Dear Clara,

The charge left in a trapping nitride after a time $t$ is a product of two factors, each linear in $\ln t$, when tunnelling empties the layer from one face and heat empties the trap band from its shallow edge. The six problems below build this law and end with a silicon-rich nitride at 125 °C.

\section*{Conventions and premises}

The depth $x$ runs from $0$ at the tunnel-oxide face of the nitride to its thickness $t_N$. The energy $E>0$ is the depth of a trap below the nitride conduction band edge. At $t=0$ every trap is occupied, and the traps have uniform density over $0<x<t_N$ and $E_1<E<E_2$, with $W=E_2-E_1$. The temperature $T$ is constant, the bands are flat, and a released electron leaves the nitride without being trapped again. No trap is refilled. The fraction $F(t)$ is the number of trapped electrons divided by its value at $t=0$. The bracket $[z]_0^1$ means $z$ clipped to the interval from 0 to 1.

\section*{Problem 1: one trap, two exits}

A trap loses its electron by thermal emission at the rate $\nu e^{-E/k_BT}$, or by tunnelling through the oxide face at the rate $r_0e^{-2\kappa x}$. Here $r_0$ is the tunnelling rate of a trap at $x=0$, so it contains the passage through the oxide. Let $r_0$, $\nu$ and $\kappa$ be the same for all traps. Show that $F$ is a product.

\textbf{Solution.} The exits are independent, so their rates add. The occupation probability $p$ obeys
\begin{equation}
\frac{dp}{dt}=-\left(\nu e^{-E/k_BT}+r_0e^{-2\kappa x}\right)p,\qquad p(0)=1 .
\end{equation}
Its solution is the exponential of a sum, and therefore a product of a function of $E$ and a function of $x$. The uniform average over the rectangle of traps then separates:
\begin{equation}
F(t)=\underbrace{\frac1{t_N}\int_0^{t_N}e^{-r_0t\,e^{-2\kappa x}}dx}_{S_x(t)}\;
\underbrace{\frac1W\int_{E_1}^{E_2}e^{-\nu t\,e^{-E/k_BT}}dE}_{S_E(t)} .
\end{equation}
This step uses a density that factorises, $r_0$ and $\kappa$ that do not depend on $E$, and $\nu$ and $T$ that do not depend on $x$.

\section*{Problem 2: how a front forms}

Both integrals have the same form. Let $y$ be uniform on $y_1<y<y_2$, let $Y=y_2-y_1$, and let the emptying rate be $r_*e^{-y}$. Find the surviving fraction $S$, first with a sharp front and then with the exponentials kept.

\textbf{Solution.} In the sharp-front approximation a trap is full while rate times time is below 1, and empty afterwards. The boundary lies at $y_f=\ln(r_*t)$, and the full traps are those with $y>y_f$. Hence
\begin{equation}
S_{\rm sharp}=\left[1-\frac{\ln(r_*t)-y_1}{Y}\right]_0^1 .
\end{equation}

Now keep the exponentials. Substitute $v=r_*t\,e^{-y}$, so that $dy=-dv/v$, and write $v_i=r_*t\,e^{-y_i}$. With the exponential integral $\mathrm E_1(v)=\int_v^\infty e^{-s}ds/s$,
\begin{equation}
S=\frac{\mathrm E_1(v_2)-\mathrm E_1(v_1)}{Y} .
\end{equation}
The identity
\begin{equation}
\mathrm E_1(v)=-\gamma-\ln v+\int_0^v\frac{1-e^{-s}}{s}\,ds
\end{equation}
contains Euler's constant $\gamma=$ 0.5772. Since $0<1-e^{-s}<s$ for $s>0$, the last integral lies between 0 and $v$. Also $0<\mathrm E_1(v_1)<e^{-v_1}/v_1$. With $-\ln v_2=y_2-\ln(r_*t)$ we obtain
\begin{equation}
-\frac{e^{-v_1}}{v_1}<Y S-\left[y_2-\ln(r_*t)-\gamma\right]<v_2 .
\end{equation}
When the front is far from both ends, $v_1\gg1$ and $v_2\ll1$, and both bounds are close to zero. The sharp formula then needs one change: $\ln(r_*t)$ becomes $\ln(r_*t)+\gamma$. Equivalently, $t$ becomes $e^{\gamma}t$, with $e^\gamma=$ 1.781.

\section*{Problem 3: one tunnelling constant for the whole band}

For a parabolic band with tunnelling mass $m$, the nitride barrier seen from a trap has height $E$, and $\kappa(E)=\sqrt{2mE}/\hbar$. Choose a single constant $\bar\kappa$ that gives the correct mean depth of the sharp tunnelling front over the full band.

\textbf{Solution.} At energy $E$, Problem 2 with $y=2\kappa(E)x$ puts the front at $x=\ln(r_0t)/[2\kappa(E)]$. The mean depth therefore involves the mean of $1/\kappa$, not the mean of $\kappa$:
\begin{equation}
\frac1{\bar\kappa}=\frac1W\int_{E_1}^{E_2}\frac{\hbar\,dE}{\sqrt{2mE}}
=\frac{2\hbar}{\sqrt{2m}}\,\frac{\sqrt{E_2}-\sqrt{E_1}}{E_2-E_1} .
\end{equation}
Since $E_2-E_1=(\sqrt{E_2}-\sqrt{E_1})(\sqrt{E_2}+\sqrt{E_1})$,
\begin{equation}
\bar\kappa=\frac{\kappa(E_1)+\kappa(E_2)}2,\qquad
x_f(t)=\frac{\ln(r_0t)}{2\bar\kappa} .
\end{equation}
This matches the mean depth as long as the front lies inside the nitride at every energy in the band.

Replacing $\kappa(E)$ by $\bar\kappa$ at all later times is the closure that keeps $F$ a product. Its sign follows from the same integral. Once heat has emptied the shallow traps, the survivors have larger $E$, and their mean $1/\kappa$ is smaller than $1/\bar\kappa$. Their tunnelling front is shallower than $x_f$, so with sharp fronts the closure underestimates the charge.

\section*{Problem 4: both fronts at once}

Combine the three results. Find when $F$ is quadratic in $\ln t$, and with what curvature.

\textbf{Solution.} For the energy axis put $y=E/k_BT$ and $r_*=\nu$ in Problem 2. The energy front is $E_f(t)=k_BT\ln(\nu t)$. Together with $x_f$ it gives
\begin{equation}
F(t)=\left[1-\frac{x_f(t)}{t_N}\right]_0^1
\left[1-\frac{k_BT\ln(\nu t)-E_1}{W}\right]_0^1 .
\end{equation}
The depth front enters at $t=1/r_0$ and the energy front at $t=e^{E_1/k_BT}/\nu$. They reach the far ends of their ranges at
\begin{equation}
\theta_x=\frac{e^{2\bar\kappa t_N}}{r_0},\qquad
\theta_E=\frac{e^{E_2/k_BT}}{\nu} .
\end{equation}
Between the later entry and the earlier completion neither bracket is clipped. Define $a=1/(2\bar\kappa t_N)$ and $b=k_BT/W$. The first bracket is $a\ln(\theta_x/t)$ and the second is $b\ln(\theta_E/t)$, so
\begin{equation}
F(t)=ab\,\ln\frac{\theta_x}{t}\,\ln\frac{\theta_E}{t} .
\end{equation}
Differentiation with respect to $\ln t$ gives
\begin{equation}
\frac{dF}{d\ln t}=-ab\left(\ln\frac{\theta_x}{t}+\ln\frac{\theta_E}{t}\right),\qquad
\frac{d^2F}{d(\ln t)^2}=2ab>0 .
\end{equation}
The loss per decade shrinks as time goes on. If one front is inside its range and the other has not yet entered, one bracket equals 1 and $F$ is a straight line in $\ln t$. A change of slope followed by upward curvature thus marks the entry of the second front.

With the exponentials kept and both fronts far from their ends, $t$ becomes $e^\gamma t$ in both factors. This shifts the curve along the $\ln t$ axis and leaves its curvature unchanged.

\section*{Problem 5: reading the law backwards}

(a) Find the time $t_\varphi$ at which the fraction $\varphi$ is left. (b) You measure $F$ at $t$, $\rho t$ and $\rho^2t$, with both fronts active throughout. Extract $W$ without knowing $\nu$ or $r_0$.

\textbf{Solution.} (a) Let $z=\ln(\theta_E/t_\varphi)$ and $D=\ln(\theta_x/\theta_E)$. Then $ab\,z(z+D)=\varphi$. Both $z$ and $z+D$ are positive while the fronts are active, which selects the larger root:
\begin{equation}
t_\varphi=\theta_E\exp\left(\frac D2-\sqrt{\frac{D^2}{4}+\frac{\varphi}{ab}}\right).
\end{equation}
The formula applies if this time falls in the window of Problem 4. With the exponentials kept, $t_\varphi$ is divided by $e^\gamma$.

(b) The second difference of a quadratic is its second derivative times the square of the step. Here the step is $\ln\rho$:
\begin{equation}
\Delta=F(t)-2F(\rho t)+F(\rho^2t)=2ab(\ln\rho)^2
=\frac{k_BT(\ln\rho)^2}{\bar\kappa t_NW} .
\end{equation}
Both attempt rates have dropped out, since they shift only the linear and constant terms. If $\bar\kappa t_N$ is known,
\begin{equation}
W=\frac{k_BT(\ln\rho)^2}{\bar\kappa t_N\Delta} .
\end{equation}
Suppose the three fractions have independent errors of standard deviation $\sigma$. The variance of $\Delta$ is $(1+4+1)\sigma^2$, so to first order the relative standard error of $W$ is $\sqrt6\,\sigma/\Delta$.

\section*{Problem 6: silicon-rich nitride at 125 °C}

The trap band runs from 0.8 to 1.3 eV. The other parameters define a model layer and are assumed: thickness 5 nm, tunnelling mass 0.5 electron masses, $\nu=$ 10⁹ s$^{-1}$ and $r_0=$ 0.1 s$^{-1}$. Find the two fronts and the charge left after 1000, 10000 and 100000 s. Then find the time at which the fraction 0.5 is left, and test the approximations.

\textbf{Solution.} The temperature is 398.15 K, so $k_BT=$ 34.3 meV. Problem 3 gives $\bar\kappa=$ 3.69 nm$^{-1}$. Per decade of time the depth front advances by $\ln10/(2\bar\kappa)=$ 0.312 nm, and the energy front by $k_BT\ln10=$ 79.0 meV.

The depth front enters at 10 s and the energy front at 13.4 s. The energy front completes first, at $\theta_E=$ 2.85 × 10⁷ s. All three times lie between the later entry and this completion, so the decay is quadratic in $\ln t$ there. In the table, $F$ is the sharp-front law and $F_\gamma$ is the same law with $t$ replaced by $e^\gamma t$; the front positions are the sharp ones.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $x_f$ (nm) & $E_f$ (eV) & $F$ & $F_\gamma$\\
\hline
1000 & 0.625 & 0.948 & 0.616 & 0.571\\
10000 & 0.937 & 1.03 & 0.444 & 0.404\\
100000 & 1.25 & 1.11 & 0.291 & 0.256
\end{tabular}
\end{center}

For $\varphi=$ 0.5 the sharp law gives $t_\varphi=$ 4570 s. Division by $e^\gamma$ brings this to 2570 s.

The sharp-front law, with $t$ and with $e^\gamma t$, is compared here with the product $S_xS_E$ in which the exponentials are kept, all for the layer at 125 °C with $t_N=$ 5 nm and the same $\bar\kappa=$ 3.69 nm$^{-1}$. The sharp law stays at 1 until the first front enters, while the exponentials already release charge. Well inside the window between the vertical lines, the sharp law lies above the curve with the exponentials kept, and the version with $e^\gamma t$ follows that curve closely.

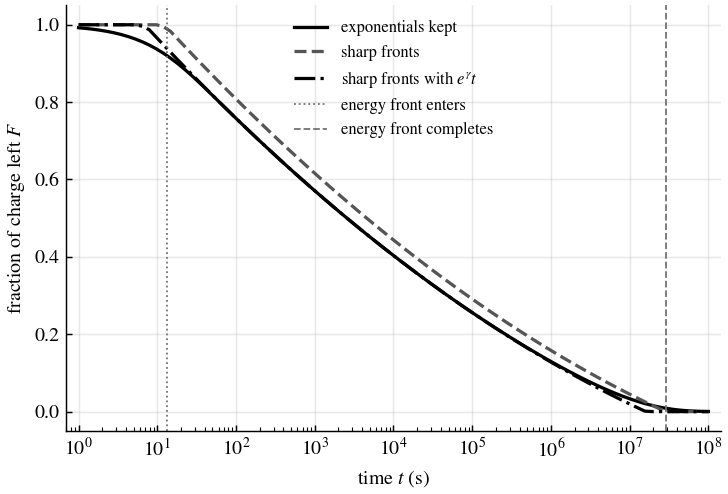

The approximations can be tested by restoring both the exponentials and the energy dependence of $\kappa$:
\begin{equation}
F_{\rm full}=\frac1{Wt_N}\int_{E_1}^{E_2}\!\!\int_0^{t_N}
\exp\left[-\nu t\,e^{-E/k_BT}-r_0t\,e^{-2\kappa(E)x}\right]dx\,dE .
\end{equation}
At 100000 s the double integral is 0.263. The sharp law lies above it by 11 percent. With $e^\gamma t$ the law lies below it by 2.7 percent, on the side that Problem 3 predicts for the averaged tunnelling constant. At this time the version with $e^\gamma t$ is the closer of the two.

For your measurement, the second difference of the three values of $F$ is $\Delta=$ 0.0197, and Problem 5 turns it back into $W=$ 0.500 eV. To obtain $W$ with a relative standard error of 10 percent from three such readings, with $\bar\kappa t_N$ known, each surviving fraction needs a standard error of 0.081 percent of the initial charge. A larger time ratio $\rho$ relaxes this demand as $(\ln\rho)^2$, as long as all three readings stay inside the window in which both fronts are active.

Yours,

Martin